# Choosing a mount for a silicon carbide panel

A porous preform is to be filled with silicon carbide from methyltrichlorosilane vapour at 1300 K. The gas diffuses in through the open faces and is used up on the pore walls, so the deposit grows more slowly deeper inside. The curves come from a steady-state diffusion model with a first-order wall reaction and a single pore size. They describe the fresh preform, before any pore has narrowed.

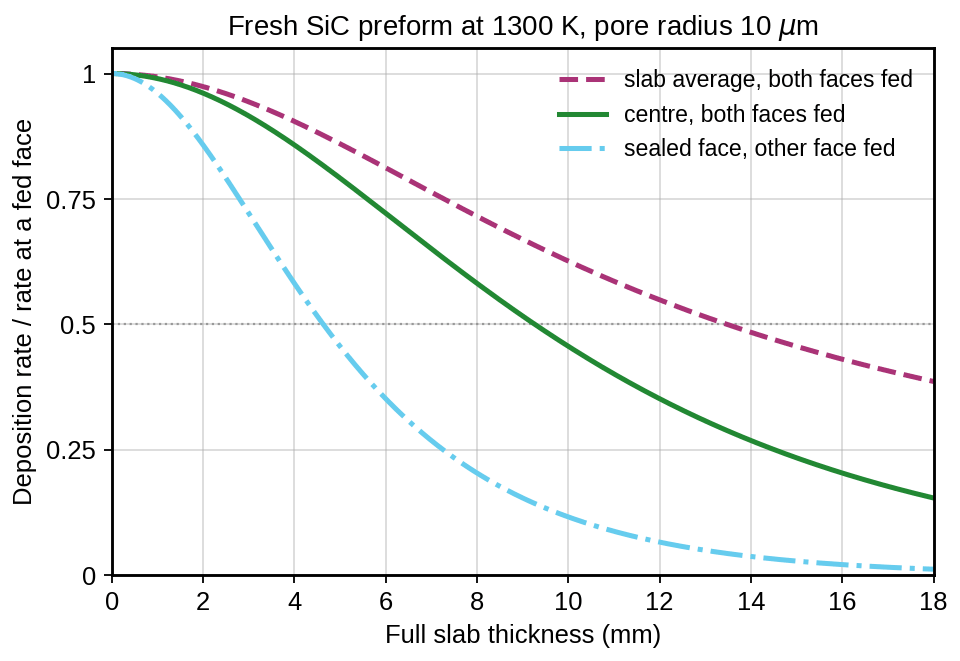

## Exercise

Your panel must be 4 mm thick. You can lay it on a solid plate, which seals one face, or hold it in an open frame, which leaves both faces fed. The growth rate at a fed face is the same in either mount. Your design rule is that the slowest-growing place must start with at least three quarters of that rate.

1. Which mount do you choose?
2. What is the greatest thickness that each mount allows under this rule?
3. By what factor does the initial mass uptake of the 4 mm panel differ between the mounts? The figure has no average curve for a slab with one sealed face, so find a way to get that average from what is drawn.

## Solution

**1. The mount.** Go up from 4 mm. The light blue curve, for the solid plate, is well below the 0.75 gridline, while the green curve, for the open frame, is well above it. Choose the open frame.

**2. The thickness limits.** Follow the 0.75 gridline to the right. It meets the light blue curve near 2.8 mm and the green one near 5.6 mm. The factor of two is exact and holds at every height. By symmetry, no net flow of vapour crosses the midplane of a slab fed from both sides, so a sealing wall placed there would change nothing. A slab on a solid plate is therefore half of a free slab twice as thick.

In the frame, the 4 mm panel has about 1.6 mm to spare. Some of that is needed: outgoing HCl, which the curves leave out, hinders the incoming vapour and lowers both limits by roughly a tenth. The panel still passes at the start. Later, pores narrow fastest near the fed faces and starve the interior, so a part that must end up dense needs a stricter starting rule or reopened faces.

**3. The mass uptake.** The same symmetry supplies the missing average. The 4 mm panel on the plate is half of an 8 mm free slab, and both halves of that slab have the same average. So read the magenta curve at 8 mm for the plate, about 0.72, and at 4 mm for the frame, about 0.90. The panel has the same volume in both mounts, so the uptake ratio is

$$\frac{0.90}{0.72}\approx 1.3 .$$

For the slowest place, the ratio is green over light blue at 4 mm, about 0.86/0.58 ≈ 1.5. Weighing the panels early in the run would therefore understate how much the open frame helps where the deposit grows most slowly.